# Two limits of the dissociative mechanism

## Premises and notation

I follow a foreign atom A that sits in a crystal either as an interstitial $A_i$ or as a substitutional atom $A_s$. The two forms exchange through a vacancy $V$:

$$A_i + V \rightleftharpoons A_s .$$

The concentrations are $C_i$, $C_V$ and $C_s$. A star marks the value in equilibrium with the phase that supplies A at the surface. My premises are:

1. The crystal fills $x\ge 0$, and everything depends on depth $x$ and time $t$ alone.
2. $A_i$ and $V$ migrate with constant diffusivities $D_i$ and $D_V$. $A_s$ does not move by itself.
3. The solution is dilute, and temperature and Fermi level are uniform, so the rate constants are uniform too.
4. The exchange reaction is fast enough to stay in local equilibrium. No other reaction involves A.
5. Bulk sources such as dislocations restore vacancies at the rate $\kappa\,(C_V^*-C_V)$ per volume, with $\kappa\ge 0$.
6. At $x=0$ all three concentrations have their starred values.

By an effective diffusivity I mean the constant $D_{\rm eff}$ in $\partial_t C_s = D_{\rm eff}\,\partial_x^2 C_s$, whenever the model reduces to that form.

## Balances and mass action

Let $G=k_f C_iC_V-k_r C_s$ be the net rate at which $A_s$ forms. Then

$$\partial_t C_i = D_i\,\partial_x^2C_i-G,\qquad \partial_t C_s=G,$$

$$\partial_t C_V = D_V\,\partial_x^2C_V-G+\kappa\,(C_V^*-C_V).$$

I add the equation for $C_s$ to each of the other two. The reaction rate cancels:

$$\partial_t(C_i+C_s)=D_i\,\partial_x^2C_i, \tag{1}$$

$$\partial_t(C_V+C_s)=D_V\,\partial_x^2C_V+\kappa\,(C_V^*-C_V). \tag{2}$$

Equation (1) counts foreign atoms. Equation (2) counts vacancies, whether free or filled by A.

Local equilibrium means $C_iC_V/C_s=k_r/k_f$. The starred values obey the same law, hence

$$\frac{C_s}{C_s^*}=\frac{C_i}{C_i^*}\,\frac{C_V}{C_V^*}. \tag{3}$$

Equations (1) to (3) determine the three concentrations. Each limit fixes one factor on the right of (3).

## Limit A: fast interstitials, no bulk sources

I set $\kappa=0$ and let $D_i\to\infty$ with the starred concentrations and $D_V$ fixed. At any fixed depth the interstitials then reach $C_i=C_i^*$ before vacancies have migrated. From (3),

$$C_V=\frac{C_V^*}{C_s^*}\,C_s .$$

I insert this into (2):

$$\left(1+\frac{C_V^*}{C_s^*}\right)\partial_tC_s=D_V\frac{C_V^*}{C_s^*}\,\partial_x^2C_s .$$

Multiplying by $C_s^*$ and dividing by $C_V^*+C_s^*$ gives

$$\boxed{D_{\rm eff}^{(V)}=\frac{D_VC_V^*}{C_V^*+C_s^*}} \tag{4}$$

The interstitials have dropped out. Further incorporation waits for vacancies from the surface.

The initial condition needs care. Suppose the crystal starts free of A with $C_V=C_V^*$. While the interstitials fill it, vacancies are converted locally, so $C_V+C_s=C_V^*$. Together with $C_V=(C_V^*/C_s^*)C_s$ this leaves a uniform background

$$\frac{C_s}{C_s^*}=b,\qquad b=\frac{C_V^*}{C_V^*+C_s^*}.$$

The diffusion equation with this start and $C_s(0,t)=C_s^*$ has the solution

$$\frac{C_s}{C_s^*}=b+(1-b)\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\rm eff}^{(V)}t}}\right). \tag{5}$$

I check the vacancy budget. The sum $C_V+C_s$ has grown from $C_V^*$ by $C_s^*\,\mathrm{erfc}(\dots)$. Since $\int_0^\infty\mathrm{erfc}(y)\,dy=1/\sqrt\pi$, the gain per area is $2C_s^*\sqrt{D_{\rm eff}^{(V)}t/\pi}$. The vacancy flux through the surface is $D_VC_V^*(1-b)/\sqrt{\pi D_{\rm eff}^{(V)}t}$, and its time integral is

$$2D_VC_V^*(1-b)\sqrt{\frac{t}{\pi D_{\rm eff}^{(V)}}} .$$

Because $D_VC_V^*(1-b)=D_{\rm eff}^{(V)}C_s^*$, the two amounts agree.

## Limit B: vacancies held at equilibrium

Now I let $\kappa\to\infty$. At finite rates of change, (2) forces $C_V\to C_V^*$, while the product $\kappa(C_V^*-C_V)$ stays finite and supplies the vacancies that the reaction consumes. From (3),

$$C_i=\frac{C_i^*}{C_s^*}\,C_s .$$

Equation (1) becomes

$$\left(1+\frac{C_i^*}{C_s^*}\right)\partial_tC_s=D_i\frac{C_i^*}{C_s^*}\,\partial_x^2C_s,$$

and therefore

$$\boxed{D_{\rm eff}^{(i)}=\frac{D_iC_i^*}{C_i^*+C_s^*}} \tag{6}$$

A crystal initially free of A has no background in this limit:

$$\frac{C_s}{C_s^*}=\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\rm eff}^{(i)}t}}\right). \tag{7}$$

## What "fast" and "held" require

To get a criterion at finite parameters I linearise about equilibrium. I write $C_i=C_i^*(1+a)$ and $C_V=C_V^*(1+v)$ with small $a$ and $v$. By (3), $C_s=C_s^*(1+a+v)$ to first order. For a mode $a,v\propto \sin(qx)\,e^{-\lambda t}$, which vanishes at the surface, (1) and (2) give

$$\lambda\,[(C_i^*+C_s^*)a+C_s^*v]=Pa,\qquad \lambda\,[C_s^*a+(C_V^*+C_s^*)v]=Qv,$$

$$P=D_iC_i^*q^2,\qquad Q=(D_Vq^2+\kappa)\,C_V^* .$$

I define $\tau=1/\lambda$ and two separate relaxation times,

$$\tau_i=\frac{C_i^*+C_s^*}{P},\qquad \tau_V=\frac{C_V^*+C_s^*}{Q}.$$

A nonzero solution needs a vanishing determinant. Divided by $\lambda^2PQ$, that condition reads

$$(\tau_i-\tau)(\tau_V-\tau)=\frac{C_s^{*2}}{PQ}.$$

The slower mode has the larger root:

$$\tau=\frac12\left[\tau_i+\tau_V+\sqrt{(\tau_i-\tau_V)^2+\frac{4C_s^{*2}}{PQ}}\,\right]. \tag{8}$$

The added term under the root is positive, and it is smaller than $4\tau_i\tau_V$ because $C_s^{*2}<(C_i^*+C_s^*)(C_V^*+C_s^*)$. Hence

$$\max(\tau_i,\tau_V)<\tau<\tau_i+\tau_V . \tag{9}$$

The slower of the two supplies controls the mode, and the relative excess of $\tau$ over the larger time is less than the ratio of the smaller time to the larger.

- With $\kappa=0$ and $\tau_i\ll\tau_V$, $\lambda\to D_{\rm eff}^{(V)}q^2$. The condition is $D_{\rm eff}^{(i)}\gg D_{\rm eff}^{(V)}$.
- With $\tau_V\ll\tau_i$, $\lambda\to D_{\rm eff}^{(i)}q^2$. The condition is $(D_V+\kappa/q^2)\,C_V^*/(C_V^*+C_s^*)\gg D_{\rm eff}^{(i)}$.

So "fast interstitials" compares effective diffusivities, which contain the concentrations, and not $D_i$ with $D_V$ alone.

## Illustration: a model of nickel in germanium at 750 °C

I take nickel as A and germanium as the crystal, and assume that the dissociative exchange is the sole reaction. All transport parameters below are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| $D_V$ | 10⁻⁵ cm²/s |
| $C_V^*$ | 10¹⁴ cm⁻³ |
| $D_i$ | 10⁻⁴ cm²/s |
| $C_i^*$ | 5 × 10¹⁴ cm⁻³ |
| $C_s^*$ | 2 × 10¹⁵ cm⁻³ |
| $\kappa$ in the crystal with sources | 1000 s⁻¹ |

The source-free crystal has $\kappa=0$. Equations (4) and (6) give

$$D_{\rm eff}^{(V)}=4.76 × 10⁻⁷\ \mathrm{cm^2/s},\qquad D_{\rm eff}^{(i)}=2.00 × 10⁻⁵\ \mathrm{cm^2/s}.$$

First I test whether each crystal lies near its limit at the depth scale $1/q=0.05$ mm. From (8), with $D=1/(q^2\tau)$:

| Crystal | $\tau_i$ (s) | $\tau_V$ (s) | $D$ from (8) (cm²/s) | Shortfall from its limit |
|---|---|---|---|---|
| no sources | 1.25 | 52.5 | 4.68 × 10⁻⁷ | 1.8 % |
| with sources | 1.25 | 0.0210 | 1.97 × 10⁻⁵ | 1.3 % |

For small deviations at this depth scale, the source-free crystal is therefore vacancy-limited and the crystal with sources is interstitial-limited, each within 3 % of its limiting diffusivity.

How strong must the bulk sources be to take the crystal from the vacancy-limited to the interstitial-limited regime? The plot shows $D=1/(q^2\tau)$ from (8) against $\kappa$, with $1/q$ fixed at 0.05 mm and the diffusivities and starred concentrations at their assumed values. $D$ climbs from near $D_{\rm eff}^{(V)}$ to near $D_{\rm eff}^{(i)}$, and it comes close to the upper limit only when $\kappa$ is well above 16.4 s⁻¹, where $\tau_i=\tau_V$.

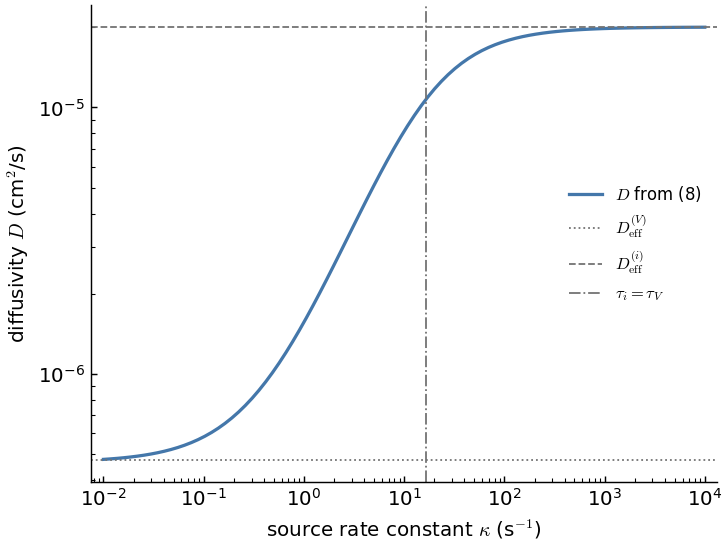

Next I evaluate the limiting profiles at a depth of 0.05 mm after 10 s. In the vacancy-limited case the background is $b=0.0476$, and (5) gives $C_s/C_s^*=0.148$, or $C_s=2.96 \times 10^{14}$ cm⁻³. In the interstitial-limited case (7) gives $C_s/C_s^*=0.803$, or $C_s=1.61 \times 10^{15}$ cm⁻³.

With the same foreign atom, temperature and time, the vacancy supply alone changes the effective diffusivity by a factor of 42 between the two limits.